Dear colleague,

The rectified current of your GaAs/AlAs superlattice detector is a sum over photon sidebands, and each sideband carries the weight J_l(α)², not J_l(α). Below I put the unsquared version first, marked as wrong, then the symptom, the faulty line, the mended derivation and the size of the error at your working point.

PREMISES AND CONVENTIONS

The electrons occupy one miniband, ε(k) = (Δ/2)(1 − cos kd), with width Δ and superlattice period d. The charge unit e is positive, and F is counted so that eF is the force on an electron along the growth axis. The field is uniform and prescribed:

F(t) = F₀ + F₁ cos ωt.

Scattering follows the Boltzmann equation with one constant relaxation time τ and returns the electrons to an equilibrium distribution that is even in k. The density is uniform and fixed, and transients have died out. I use

U = eF₀d, ω_B = U/ħ, α = eF₁d/(ħω), x = ωτ.

Sums over l run over all integers.

An electron that last scattered a time s ago has survived with probability density exp(−s/τ)/τ. Since then its phase kd has grown by φ(t) − φ(t−s), where

φ(t) = ω_B t + α sin ωt.

The band velocity is (Δd/2ħ) sin kd. Averaging over the even starting distribution removes the part with sin k₀d and leaves

(A) v(t) = v₀ ∫₀^∞ (ds/τ) exp(−s/τ) sin[φ(t) − φ(t−s)],

with v₀ = (Δd/2ħ)⟨cos k₀d⟩. Without drive the integral gives the Esaki–Tsu velocity

(B) v_ET(U) = v₀ y/(1 + y²), y = Uτ/ħ.

For the numbers I take these conditions: period 6 nm, frequency 1 THz, static field 4 kV/cm, drive amplitude 0.5 kV/cm and electron density 10¹⁶ cm⁻³. The relaxation time τ = 0.2 ps and the velocity scale v₀ = 20000 m/s are assumed, so the currents below are those of the model. They give α = 0.0725, x = 1.26 and y = 0.729. Current densities are e times density times velocity, counted positive along the force eF₀.

WRONG ATTEMPT (do not use its results)

Step 1. Start from (A), which is sound.

Step 2. "A dc value cannot depend on where the clock starts, so set t = 0." The phase difference becomes

φ(0) − φ(−s) = ω_B s + α sin ωs.

Step 3. Expand the drive factor by the Jacobi–Anger identity,

exp(iα sin ωs) = Σ_l J_l(α) exp(ilωs),

and integrate term by term. Each term is an Esaki–Tsu integral with ω_B replaced by ω_B + lω, so that

(wrong) v_dc = Σ_l J_l(α) v_ET(U + lħω).

Step 4. For small α, J₀ = 1 + O(α²), J₁ = α/2 + O(α³) and J₋₁ = −J₁. The change of the dc velocity caused by the drive would be

(wrong) δv = (α/2)[v_ET(U + ħω) − v_ET(U − ħω)] + O(α²).

Step 5. At the working point the full wrong sum gives a current change of 92.3 A/cm². The wrong conclusion reads: the radiation raises the dc current, and the signal is linear in the field amplitude.

THE SYMPTOM

Reverse the sign of F₁. Because −cos ωt = cos(ωt + π), this merely delays or advances the drive by half a period. An average over a full period cannot notice the shift, so the dc current must be even in α.

The wrong formula fails this test. Since J_l(−α) = (−1)^l J_l(α), all odd sidebands change sign. With F₁ reversed, the same formula gives −96.9 A/cm² instead of 92.3 A/cm². One detector under one periodic drive has been given two different dc currents.

Two other checks let the slip pass. With the drive off, J₀(0) = 1 and all other J_l(0) vanish, so the wrong formula returns v_ET(U). The weights also add to one: putting s = 0 in the Jacobi–Anger identity gives Σ_l J_l(α) = 1. Neither the dark limit nor the sum of the weights tells J_l from J_l².

THE FAULTY LINE

It is step 2. The dc value is independent of the clock's origin because it is an average over t. The integrand of that average does depend on t, and choosing one instant does not replace averaging.

The wrong sum therefore has a definite meaning: it is the instantaneous velocity v(0), at the moment when cos ωt = 1 and the force is at its maximum. Its term linear in α is part of the alternating response at frequency ω, which has zero mean over a period.

THE MENDED DERIVATION

Keep t in (A). The drive now enters through two factors, one for the present time and one for the time of the last collision:

exp(iα sin ωt) · exp[−iα sin ω(t−s)] = Σ_l Σ_m J_l(α) J_m(α) exp[i(l−m)ωt] exp(imωs).

Average over one period in t. Terms with l ≠ m vanish, and those with l = m remain:

(C) ⟨exp{iα[sin ωt − sin ω(t−s)]}⟩ = Σ_l J_l(α)² exp(ilωs).

The square comes from the two times in the memory integral, each of which supplies one Bessel function. Multiply (C) by exp(iω_B s), take the imaginary part and insert it in (A). The s-integral of each term is again of the form (B), which gives the Tucker formula for the miniband:

(D) v_dc = Σ_l J_l(α)² v_ET(U + lħω).

It is even in α, as the symptom demanded. At s = 0, (C) also gives Σ_l J_l(α)² = 1.

For your detector, expand to second order: J₀² = 1 − α²/2 + O(α⁴), J₁² = J₋₁² = α²/4 + O(α⁴), and the other squares are O(α⁴). Hence

(E) δv = (α²/4)[v_ET(U + ħω) − 2v_ET(U) + v_ET(U − ħω)] + O(α⁴).

The signal starts with the square of the field amplitude. Its sign is that of a second difference of the static characteristic, taken with the step ħω.

ZERO BIAS AND ABSOLUTE NEGATIVE CONDUCTANCE

Differentiate (D) with respect to U at U = 0 and divide by the undriven slope v₀τ/ħ. The relative conductance is

(F) G/G_dark = Σ_l J_l(α)² g(lx), g(z) = (1 − z²)/(1 + z²)².

A negative value means that a small static force drives a mean current against itself.

At a zero of J₀ the term l = 0 is absent. If in addition x > 1, then g(lx) < 0 for every l ≠ 0, while the remaining weights J_l² add to one. The conductance is then negative. In the model above x exceeds 1, and the first zero of J₀ lies at α = 2.40, which corresponds to F₁ = 16.6 kV/cm. There (F) gives G/G_dark = −0.0888.

Your weak drive cannot reach this state. The identity

g(z) + 1/8 = (z² − 3)²/[8(1 + z²)²]

shows that g is never below −1/8. With g(0) = 1 and the sum of the squared weights, (F) yields

G/G_dark ≥ J₀² − (1 − J₀²)/8 = (9J₀² − 1)/8.

Absolute negative conductance therefore requires J₀(α)² < 1/9. At your amplitude J₀² = 0.9974, and the zero-bias conductance stays positive.

The unsquared weights also give a negative slope at the first zero of J₀, namely −0.0904, so the sign at that point does not expose the slip. The first positive zero of J₁, at α = 3.83, does. There the correct ratio is 0.105, whereas the unsquared weights give −0.502 and announce a negative conductance that the model does not have.

SIZE OF THE ERROR IN YOUR DETECTOR

All entries use the conditions and assumed parameters stated at the start. The first three are changes of the dc current density at the bias 4 kV/cm, the third as the wrong formula predicts it.

Correct, full sum (D): −4.06 A/cm²
Correct, leading order (E): −4.06 A/cm²
Wrong, full sum with J_l: 92.3 A/cm²
Undriven current density, for scale: 1530 A/cm²

The radiation lowers the dc current, while the wrong formula lets it rise. In magnitude the wrong signal is 22.8 times the correct one.

This factor depends on the drive. Dividing the leading terms of the two formulas gives

δv_wrong/δv = (2/α) [v_ET(U + ħω) − v_ET(U − ħω)] / [v_ET(U + ħω) − 2v_ET(U) + v_ET(U − ħω)].

Both brackets are nonzero at your bias, so the ratio grows as 1/α when the radiation is weakened. Halving F₁ doubles the leading-order error factor. A calibration that took the wrong formula at its word would also read the field amplitude from a linear law, where (E) requires a square root of the signal.

What does each formula make of the dc signal when F₁ is varied and reversed? The plot shows the change of the dc current density from the full sums with J_l² and with J_l, at the fixed bias of 4 kV/cm and frequency of 1 THz, with d, n₀, τ and v₀ as stated at the start. The correct curve is symmetric about F₁ = 0 and falls away from zero on both sides, whereas the wrong one passes through zero with a finite slope and changes sign with F₁.

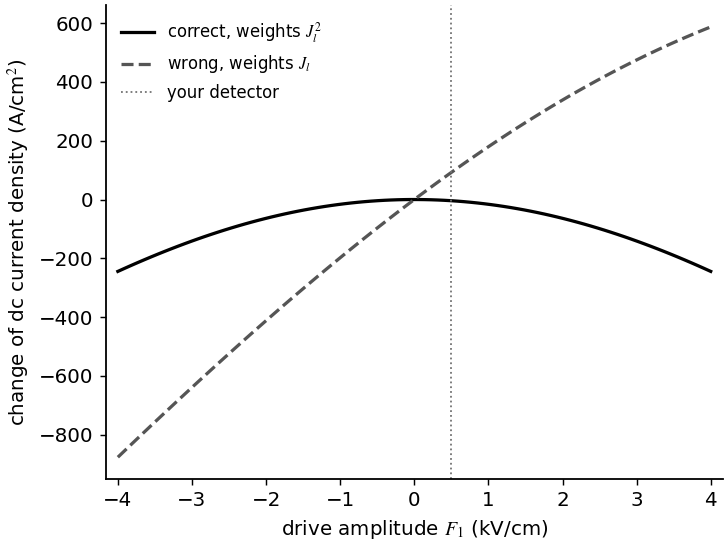

At zero bias the error looks different. The slope depends on l through the even function g(lx), so the odd terms of the wrong sum cancel in pairs. To second order in α the two relative conductances are

correct: 1 − (α²/2)[1 − g(x)],
wrong: 1 − (α²/4)[1 − g(2x)].

The full sums give a relative drop of 0.00286 for the correct weights and 0.00145 for the wrong ones. Here both formulas are even in α and both predict a drop, so a zero-bias measurement of the sign would not separate them. Reversing F₁ at your bias of 4 kV/cm does: the correct dc current stays as it is, and the unsquared sum changes.